## Worked problem: from Landauer transmission to Drude conductivity in a short metal line

### Statement

A metal line of length $L$ = 20 nm has a rectangular cross-section of width 20 nm and height 40 nm. It joins two large metallic reservoirs, whose electrochemical potentials differ by $eV$ with $V$ = 1 mV. The line is a model free-electron metal with these assumed parameters:

- electron density $n$ = 8 × 10²² $\mathrm{cm^{-3}}$;
- effective mass $m$ equal to the free-electron mass;
- relaxation time $\tau$ = 2.5 × 10⁻¹⁴ s.

The following premises define the model.

1. The temperature is zero, and the response is taken to first order in $V$.
2. Scattering in the line is elastic and isotropic at the rate $1/\tau$. Phase coherence between scattering events is disregarded.
3. The transverse boundary conditions are periodic, so that the side walls add no scattering. Sums over transverse wavevectors are replaced by integrals.
4. The reservoirs absorb every electron that reaches them, and they fill all states entering the line according to their own electrochemical potential.
5. At each position, all right-moving directions share one occupation and all left-moving directions share another.

Conventions: $e>0$; $G_0=2e^2/h$ includes spin; $l=v_F\tau$ is the mean free path; currents and voltages are given as magnitudes. The conductance $G$ is the two-terminal one, $I/V$, with $V$ measured between the reservoirs.

**(a)** Show that $G=G_0M\lambda/(L+\lambda)$, where $M$ is the number of modes, and express the backscattering length $\lambda$ by averages over the Fermi surface.

**(b)** Show that this agrees with $\sigma=ne^2\tau/m$ for $L\gg\lambda$ in one, two and three dimensions, and find $\lambda/l$ in each case.

**(c)** Calculate the resistance of the line and the current, and find where the voltage drops.

**(d)** Define an apparent mobility by $G=ne\mu_{\rm app}A/L$, with $A$ the cross-sectional area. Show that it obeys Matthiessen's rule, and evaluate its parts.

**(e)** Find the length at which the Drude resistance $L/(\sigma A)$ falls short of the two-terminal resistance by a fraction $p$ = 0.05 of the latter. Compare lines of 20, 100 and 1000 nm.

### Solution

#### (a) Transmission of the line

Let the left reservoir have the higher electrochemical potential, $\zeta_L=\zeta_R+eV$. Denote by $f(x,\Omega,E)$ the occupation at position $x$, direction of motion $\Omega$ and total energy $E$, and by $f_R(E)$ that of the right reservoir. The energy-integrated excess occupation is

$$
u(x,\Omega)=\frac{1}{eV}\int\left[f(x,\Omega,E)-f_R(E)\right]dE .
$$

It equals 1 for electrons just injected from the left, and 0 for those just injected from the right.

The electric field leaves the total energy of an electron unchanged. It can turn the direction of motion, but this contributes the product of a field proportional to $V$ and an anisotropy whose energy integral is proportional to $V$. That term is of second order and drops out. The steady-state Boltzmann equation becomes

$$
v_x\frac{\partial u}{\partial x}=-\frac{u-\langle u\rangle}{\tau},
$$

where $\langle\cdots\rangle$ is the average over all directions on the Fermi surface.

By premise 5, $u=u_+$ for $v_x>0$ and $u=u_-$ for $v_x<0$. Hence

$$
\langle v_xu\rangle=\frac{\langle|v_x|\rangle}{2}(u_+-u_-),\qquad
\langle v_x^2u\rangle=\frac{\langle v_x^2\rangle}{2}(u_++u_-).
$$

Two unknown functions need two equations. They are obtained by requiring that the Boltzmann equation hold for its number and momentum moments.

*Number.* Averaging the Boltzmann equation over directions makes the right-hand side vanish, so

$$
\frac{d}{dx}(u_+-u_-)=0 .
$$

*Momentum.* Multiplying by $v_x$ before averaging, and using $\langle v_x\rangle=0$, gives

$$
\frac{\langle v_x^2\rangle}{2}\frac{d}{dx}(u_++u_-)=-\frac{\langle|v_x|\rangle}{2\tau}(u_+-u_-).
$$

The number equation says that $u_+$ and $u_-$ have the same slope. The momentum equation then fixes this slope:

$$
\frac{du_+}{dx}=\frac{du_-}{dx}=-\frac{u_+-u_-}{\lambda},
\qquad
\boxed{\lambda=\frac{2\tau\langle v_x^2\rangle}{\langle|v_x|\rangle}} .
$$

The reservoirs impose $u_+(0)=1$ and $u_-(L)=0$. The solution is

$$
u_+(x)=\frac{L+\lambda-x}{L+\lambda},\qquad
u_-(x)=\frac{L-x}{L+\lambda}.
$$

The difference of the two is the mode-averaged transmission,

$$
\bar T=u_+-u_-=\frac{\lambda}{L+\lambda}.
$$

To obtain the current, let $D$ be the density of states per volume at the Fermi energy, including both spins. The current is

$$
I=eAD\,(eV)\,\langle v_xu\rangle
=e^2AD\,\frac{\langle|v_x|\rangle}{2}\,\bar T\,V .
$$

In three dimensions, $D=mk_F/(\pi^2\hbar^2)$ and $\langle|v_x|\rangle=v_F/2$, with $v_F=\hbar k_F/m$. Therefore

$$
e^2AD\,\frac{\langle|v_x|\rangle}{2}
=\frac{e^2k_F^2A}{4\pi^2\hbar}
=\frac{2e^2}{h}\,\frac{k_F^2A}{4\pi}.
$$

The last factor is the Sharvin mode number. It counts the transverse wavevectors inside a circle of radius $k_F$, which is $M=\pi k_F^2A/(2\pi)^2$. Thus

$$
\boxed{G=G_0M\,\frac{\lambda}{L+\lambda}},\qquad M=\frac{k_F^2A}{4\pi}.
$$

#### (b) The Drude limit in $d$ dimensions

In $d$ dimensions, $A$ stands for the cross-section of dimension $d-1$: an area for $d=3$, a width $W$ for $d=2$, and the factor 1 for $d=1$. The current formula of part (a) holds for each $d$ with the corresponding $D$ and averages, so $G_0M=e^2AD\langle|v_x|\rangle/2$. For $L\gg\lambda$, $\bar T\to\lambda/L$, and

$$
\sigma=\frac{GL}{A}\to\frac{G_0M\lambda}{A}
=e^2D\,\frac{\langle|v_x|\rangle}{2}\,
\frac{2\tau\langle v_x^2\rangle}{\langle|v_x|\rangle}
=e^2D\langle v_x^2\rangle\tau .
$$

Isotropy gives $\langle v_x^2\rangle=v_F^2/d$. The density obeys $n\propto k_F^d\propto E_F^{d/2}$, where $E_F=mv_F^2/2$, so

$$
D=\frac{dn}{dE_F}=\frac{d}{2}\,\frac{n}{E_F}=\frac{nd}{mv_F^2}.
$$

In the derivative $dn/dE_F$ the letter $d$ is the differential sign; in the other places it is the dimension. Inserting both results yields

$$
\boxed{\sigma=\frac{ne^2\tau}{m}}
$$

in each dimension. The average of $|v_x|$ has cancelled from $\sigma$, but it remains in $\lambda$. The ratio $\lambda/l=2\langle v_x^2\rangle/(v_F\langle|v_x|\rangle)$ depends on dimension through both averages:

| $d$ | $n$ | $M$ | $\langle \lvert v_x\rvert\rangle/v_F$ | $\langle v_x^2\rangle/v_F^2$ | $\lambda$ |
|---|---|---|---|---|---|
| 1 | $2k_F/\pi$ | $1$ | $1$ | $1$ | $2l$ |
| 2 | $k_F^2/(2\pi)$ | $k_FW/\pi$ | $2/\pi$ | $1/2$ | $\pi l/2$ |
| 3 | $k_F^3/(3\pi^2)$ | $k_F^2A/(4\pi)$ | $1/2$ | $1/3$ | $4l/3$ |

The factor 2 in one dimension has a direct meaning. Isotropic scattering sends half of the scattered electrons forward again, so the mean distance between reversals is twice the mean free path.

#### (c) Resistance, current and voltage profile

The line is three-dimensional in the sense of the table. Its Fermi wavevector and velocity are

$k_F=(3\pi^2n)^{1/3}$ = 13.3 $\mathrm{nm^{-1}}$,

$v_F=\hbar k_F/m$ = 1.54 × 10⁶ $\mathrm{m\,s^{-1}}$.

The two lengths follow:

$l=v_F\tau$ = (1.54 × 10⁶ $\mathrm{m\,s^{-1}}$)(2.5 × 10⁻¹⁴ s) = 38.6 nm,

$\lambda=4l/3$ = 51.4 nm.

With $A$ = (20 nm)(40 nm) = 800 $\mathrm{nm^2}$, the number of modes is

$M=k_F^2A/(4\pi)$ = (13.3 $\mathrm{nm^{-1}}$)² (800 $\mathrm{nm^2}$)$/(4\pi)$ = 1.13 × 10⁴.

The mode-averaged transmission is

$\bar T$ = 51.4 nm / (20 nm + 51.4 nm) = 0.720.

Inverting the conductance formula splits the resistance into two terms:

$$
R=\frac{1}{G_0M}\left(1+\frac{L}{\lambda}\right)
=\frac{1}{G_0M}+\frac{L}{\sigma A}.
$$

The second form uses $G_0M\lambda=\sigma A$ from part (b), which holds for every $L$ because neither side contains the length. The first term is the Sharvin resistance,

$1/(G_0M)$ = 1.14 Ω.

For the second, the conductivity is

$\sigma=ne^2\tau/m$ = 5.64 × 10⁷ $\mathrm{\Omega^{-1}\,m^{-1}}$,

so that $L/(\sigma A)$ = 0.444 Ω. The sum is

**$R$ = 1.14 Ω + 0.444 Ω = 1.58 Ω.**

At the stated voltage the current is

$I=V/R$ = (1 mV)/(1.58 Ω) = 0.631 mA.

The expansion parameter of the linear response can be compared with the Fermi energy $E_F$ = 6.77 eV: the ratio $eV/E_F$ is 1.48 × 10⁻⁴.

The voltage profile follows from the direction-averaged occupation, which defines a local electrochemical potential $\zeta(x)=\zeta_R+eV\,(u_++u_-)/2$. Just inside the left end,

$$
\frac{u_+(0)+u_-(0)}{2}=1-\frac{\bar T}{2},
$$

and just inside the right end the average is $\bar T/2$. Hence each end takes a drop $V\bar T/2$, and the interior takes $V(1-\bar T)$:

- left end: 0.360 mV;
- interior: 0.280 mV;
- right end: 0.360 mV.

Multiplying the Sharvin resistance by the current gives $V\bar T$, the sum of the two end drops. The Sharvin term therefore belongs to the two ends in equal parts, and the Drude term belongs to the interior.

#### (d) Apparent mobility

The definition $G=ne\mu_{\rm app}A/L$ assigns the whole two-terminal resistance to a uniform conductor. Solving for the inverse mobility gives

$$
\frac{1}{\mu_{\rm app}}=\frac{neA}{L}\,R
=\frac{neA}{L\,G_0M}+\frac{ne}{\sigma}.
$$

The second term is the inverse of the Drude mobility $\mu_D=e\tau/m$. The first is the inverse of a ballistic mobility,

$$
\mu_B=\frac{L\,G_0M}{neA}=\mu_D\frac{L}{\lambda}=\frac{3eL}{4mv_F},
$$

where $\lambda=4v_F\tau/3$ was used. Thus

$$
\boxed{\frac{1}{\mu_{\rm app}}=\frac{1}{\mu_D}+\frac{1}{\mu_B}} .
$$

The relaxation time has cancelled from $\mu_B$. This term is set by the length of the line and the Fermi velocity, and it describes the resistance at the ends rather than scattering in the interior.

For the line considered here:

$\mu_D$ = 44.0 $\mathrm{cm^2\,V^{-1}s^{-1}}$,

$\mu_B$ = 17.1 $\mathrm{cm^2\,V^{-1}s^{-1}}$,

**$\mu_{\rm app}$ = 12.3 $\mathrm{cm^2\,V^{-1}s^{-1}}$.**

Since $L<\lambda$, $\mu_B<\mu_D$, and the ballistic term is the larger part of the inverse mobility.

#### (e) Approach to the Drude resistance

The relative shortfall of the Drude resistance is

$$
\frac{R-L/(\sigma A)}{R}=\frac{1/(G_0M)}{R}=\frac{\lambda}{L+\lambda}=\bar T .
$$

The shortfall equals the transmission itself. Setting it equal to $p$ gives

$$
L_p=\lambda\left(\frac1p-1\right).
$$

For $p$ = 0.05, this is $L_p$ = (51.4 nm)(1/0.05 − 1) = 977 nm.

For the three lengths, at fixed cross-section and with the same assumed parameters, the formulas give:

| $L$ (nm) | $\bar T$ | $L/(\sigma A)$ (Ω) | $R$ (Ω) | $\mu_{\rm app}$ ($\mathrm{cm^2\,V^{-1}s^{-1}}$) |
|---|---|---|---|---|
| 20 | 0.720 | 0.444 | 1.58 | 12.3 |
| 100 | 0.340 | 2.22 | 3.36 | 29.0 |
| 1000 | 0.0489 | 22.2 | 23.3 | 41.8 |

The difference between the two resistance columns is the same Sharvin resistance in every row. The apparent mobility rises with length towards $\mu_D$, although $\tau$ is the same in all three lines.

The splitting of the resistance in part (c), $R=1/(G_0M)+L/(\sigma A)$, is plotted against the length of the line, with $A$ = 800 $\mathrm{nm^2}$, $n$ = 8 × 10²² $\mathrm{cm^{-3}}$ and $\tau$ = 2.5 × 10⁻¹⁴ s held fixed. The two terms cross at $L=\lambda$ = 51.4 nm, where $R$ is twice either of them. For shorter lines $R$ levels off at the Sharvin resistance, while for longer ones it approaches the Drude term.

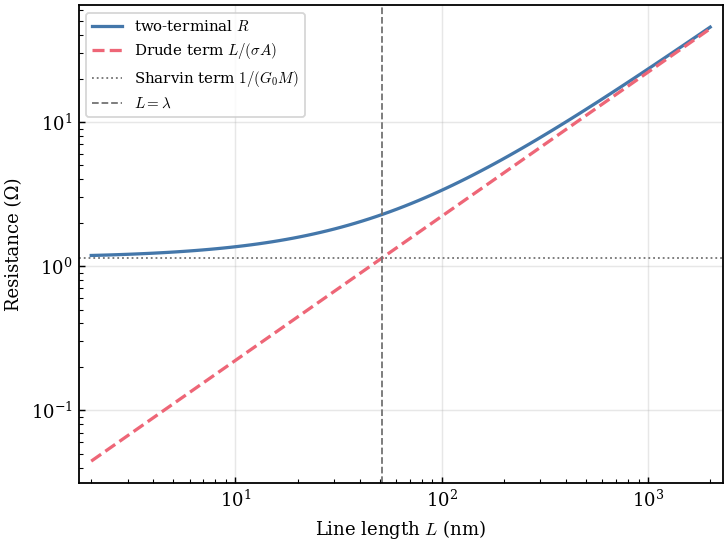

